\section{Limits and scaling of the gap in an Andreev billiard}

\subsection*{Model and scaling form}

A ballistic dot without magnetic field has mean orbital level spacing $\delta$. It couples to one superconductor of gap $\Delta$ through $N$ orbital modes of equal transmission $\Gamma$; spin is counted in neither $N$ nor $\delta$. Energies $E$ are measured from the Fermi level. For a chaotic dot, let $H$ be an $M\times M$ Gaussian real symmetric matrix with off-diagonal variance $\lambda^2/M$, $\lambda=M\delta/\pi$ and $1\ll N\ll M$.

In electron--hole space, with Pauli matrix $\sigma_x$, the lead adds the self-energy $-\lambda x(\sinh v+\sigma_x\cosh v)$ to $N$ of the $M$ levels, where $\tanh v=E/\Delta$ and $\Gamma=4x/(1+x)^2$. The random-matrix average gives every level the self-energy $-\lambda(\sinh u+\sigma_x\cosh u)$ at leading order. Put $D_0=E/\lambda+\sinh u+\sigma_x\cosh u$ and $D_1=D_0+x(\sinh v+\sigma_x\cosh v)$. Self-consistency requires
\begin{equation}
-\sinh u+\sigma_x\cosh u=\left(1-\frac NM\right)D_0^{-1}+\frac NM D_1^{-1}.
\end{equation}
After multiplication by $D_0$, the $\sigma_x$ component to first order in $N/M$ is
\begin{equation}
E\cosh u=\frac{2E_0\sinh(u-v)}{q+\cosh(u-v)},\qquad
E_0=\frac{N\delta}{4\pi},\quad q=\frac2\Gamma-1. \label{eq:master}
\end{equation}
The density of excitations is $\rho=(2/\delta)\,\mathrm{Im}\sinh u$, so real $u$ means no states. The gap ends where the real root that starts at $u=0$, $E=0$ ceases to exist. Equation~\eqref{eq:master} fixes the scaling form
\begin{equation}
E_{\rm gap}=E_0\,F(\Gamma,E_0/\Delta).
\end{equation}

\subsection*{Transmission, for $E_0\ll\Delta$}

Here $v\to0$ and $E/E_0=2\tanh u/(q+\cosh u)$. With $C=\cosh u$, the maximum obeys
\begin{equation}
C^3-2C=q,\qquad \frac{E_{\rm gap}}{E_0}=\frac{2}{C^2\sqrt{C^2-1}}. \label{eq:gamma}
\end{equation}
For $\Gamma=1$ the root is $C=1/g$ with $g=(\sqrt5-1)/2$. The ballistic dwell time $\tau=2\pi\hbar/(N\delta)$ gives $E_0=\hbar/2\tau$, hence
\begin{equation}
E_{\rm gap}=2g^{5/2}\frac{N\delta}{4\pi}=g^{5/2}\frac{\hbar}{\tau},
\end{equation}
with $g^{5/2}=$ 0.300. At the maximum the shift of $u$ does not contribute to first order, so $d\ln E_{\rm gap}/dq=-1/(q+C)$. With $q\simeq1+2(1-\Gamma)$ and $1+1/g=1/g^2$,
\begin{equation}
E_{\rm gap}\simeq 2g^{5/2}E_0\,[1-2g^2(1-\Gamma)],\qquad 1-\Gamma\ll1.
\end{equation}
For $\Gamma\ll1$, $C\simeq q^{1/3}$. Inserting $C^3=q+2C$ into Eq.~\eqref{eq:gamma} yields
\begin{equation}
E_{\rm gap}\simeq \Gamma\frac{N\delta}{4\pi}\left[1-\frac32\left(\frac\Gamma2\right)^{2/3}\right].
\end{equation}
The leading tunnel law meets the ballistic value at $\Gamma=2g^{5/2}=$ 0.601.

\subsection*{Superconducting gap, for $\Gamma=1$}

Equation~\eqref{eq:master} becomes $E\cosh u=2E_0\tanh[(u-v)/2]$. At fixed $E$ the last real root satisfies
\begin{equation}
\tanh u\,\sinh(u-v)=1. \label{eq:stationary}
\end{equation}
For $E_0\ll\Delta$, expansion in $v\simeq E/\Delta$ gives
\begin{equation}
E_{\rm gap}\simeq2g^{5/2}E_0\left(1-2g^3\frac{E_0}{\Delta}\right).
\end{equation}
For $E_0\gg\Delta$, $v$ is large. With $t=e^{v-u}$,
\begin{equation}
e^v\simeq\frac{4E_0}{\Delta}\,\frac{t(1-t)}{1+t},
\end{equation}
whose maximum lies at $t=\sqrt2-1$. Since $1-E/\Delta\simeq2e^{-2v}$,
\begin{equation}
E_{\rm gap}\simeq\Delta\left[1-\frac{(1+\sqrt2)^4}{8}\frac{\Delta^2}{E_0^2}\right].
\end{equation}
The leading laws cross at $E_0/\Delta=1/(2g^{5/2})=$ 1.67.

How does the gap pass from the scale $E_0$ to the scale $\Delta$? The plot shows $E_{\rm gap}/\Delta$ against $E_0/\Delta$ at fixed $\Gamma=1$, as obtained from Eqs.~\eqref{eq:master} and \eqref{eq:stationary}, together with the two leading laws. The full result stays below both laws and bends over gradually between them; where they cross, the gap is 0.57 $\Delta$.

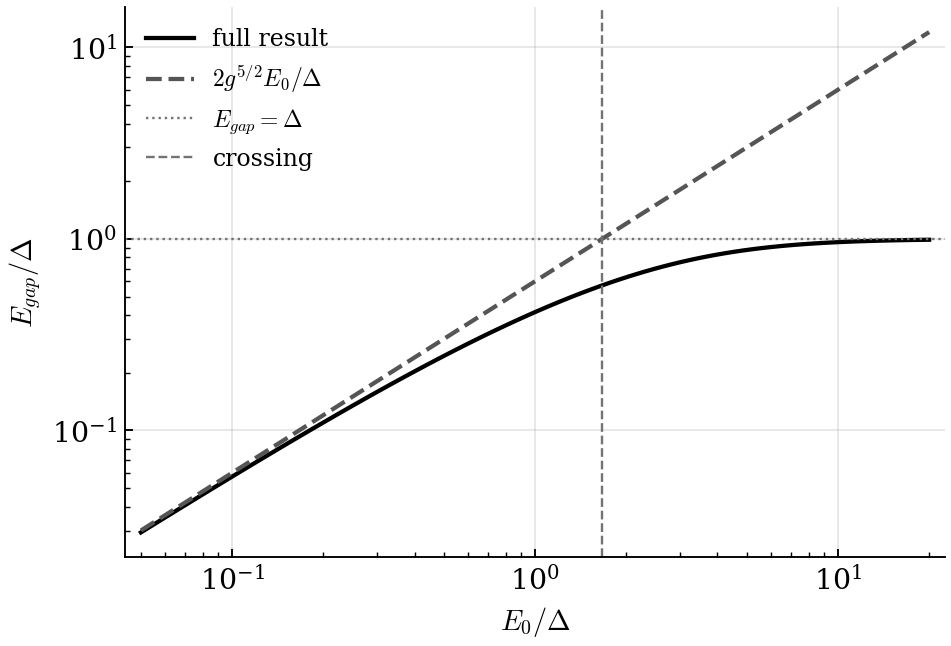

\subsection*{Mode number and the edge}

For $\Gamma=1$ and $E_0\ll\Delta$, the second derivative of $E(u)$ at its maximum is $-(1+g^2)E_{\rm gap}$. Just above the gap this gives
\begin{equation}
\rho\simeq\frac{2}{g\delta}\sqrt{\frac{2(E-E_{\rm gap})}{(1+g^2)E_{\rm gap}}}.
\end{equation}
Integrated from the edge, this density reaches one level after an interval $w$, with
\begin{equation}
\frac{w}{E_{\rm gap}}=\left[\frac{9\pi^2(1+g^2)}{8g^3N^2}\right]^{1/3}.
\end{equation}
This ratio scales as $N^{-2/3}$ and equals one at $N=$ 8.06.

\subsection*{Rectangular cavity}

Let the superconductor cover one full side, of width $W$, of a rectangle of depth $L$, with perfect Andreev reflection and $E\ll\Delta$. A path at angle $\theta$ to the normal returns after $T=T_0/\cos\theta$, where $T_0=2L/v_F$ and $v_F$ is the Fermi velocity. The modes are uniform in $\sin\theta$, so the mean of $T$ is $\pi T_0/2=\tau$. Bohr--Sommerfeld quantization, $2ET/\hbar-\pi=2\pi n$, gives $E=E_n\cos\theta$ with $E_n=(n+\tfrac12)\pi\hbar/T_0$. For $E<E_{n=0}$,
\begin{equation}
\rho=N\sum_{n=0}^{\infty}\frac{E/E_n^2}{\sqrt{1-E^2/E_n^2}}
\simeq\frac{NET_0^2}{2\hbar^2}\left(1+\frac{E^2T_0^2}{6\hbar^2}\right),
\end{equation}
the last form holding for $E\ll E_{n=0}$. The smooth density is linear at low energy and has no gap. Its linear part reaches $2/\delta$ at $E=\pi\hbar/2\tau$. Below the chaotic gap for equal $N$ and $\delta$ it contains $Ng^5/\pi^2$ levels, which equals one at $N=$ 109.

\subsection*{Numbers for an InGaAs-type model}

Take $L=$ 1000 nm and $W=$ 4000 nm, with assumed electron density 10¹² cm$^{-2}$, effective mass 0.04 electron masses and $\Delta=$ 1 meV. A spin-degenerate parabolic band gives $k_F=\sqrt{2\pi n}$, $N=k_FW/\pi$ and $\delta=2\pi\hbar^2/(mLW)$, where $n$ is the density and $m$ the effective mass. The results belong to this model:

\begin{center}
\begin{tabular}{ll}
mode number $N$ & 319\\
level spacing $\delta$ & 0.00299 meV\\
dwell time $\tau$ & 4.33 ps\\
$E_0$ & 0.0760 meV\\
chaotic gap, $\Delta\to\infty$ & 0.0456 meV\\
chaotic gap, finite $\Delta$, Eq.~\eqref{eq:stationary} & 0.0441 meV\\
edge interval $w$, $\Delta\to\infty$ & 0.00393 meV\\
rectangle: levels below the $\Delta\to\infty$ gap & 2.92
\end{tabular}
\end{center}

The chaotic entries describe a random-matrix dot with the same $N$ and $\delta$ as the rectangle. For an assumed $\Gamma=$ 0.1 and $\Delta\to\infty$, Eq.~\eqref{eq:gamma} gives 0.00651 meV, while the tunnel expansion gives 0.00605 meV.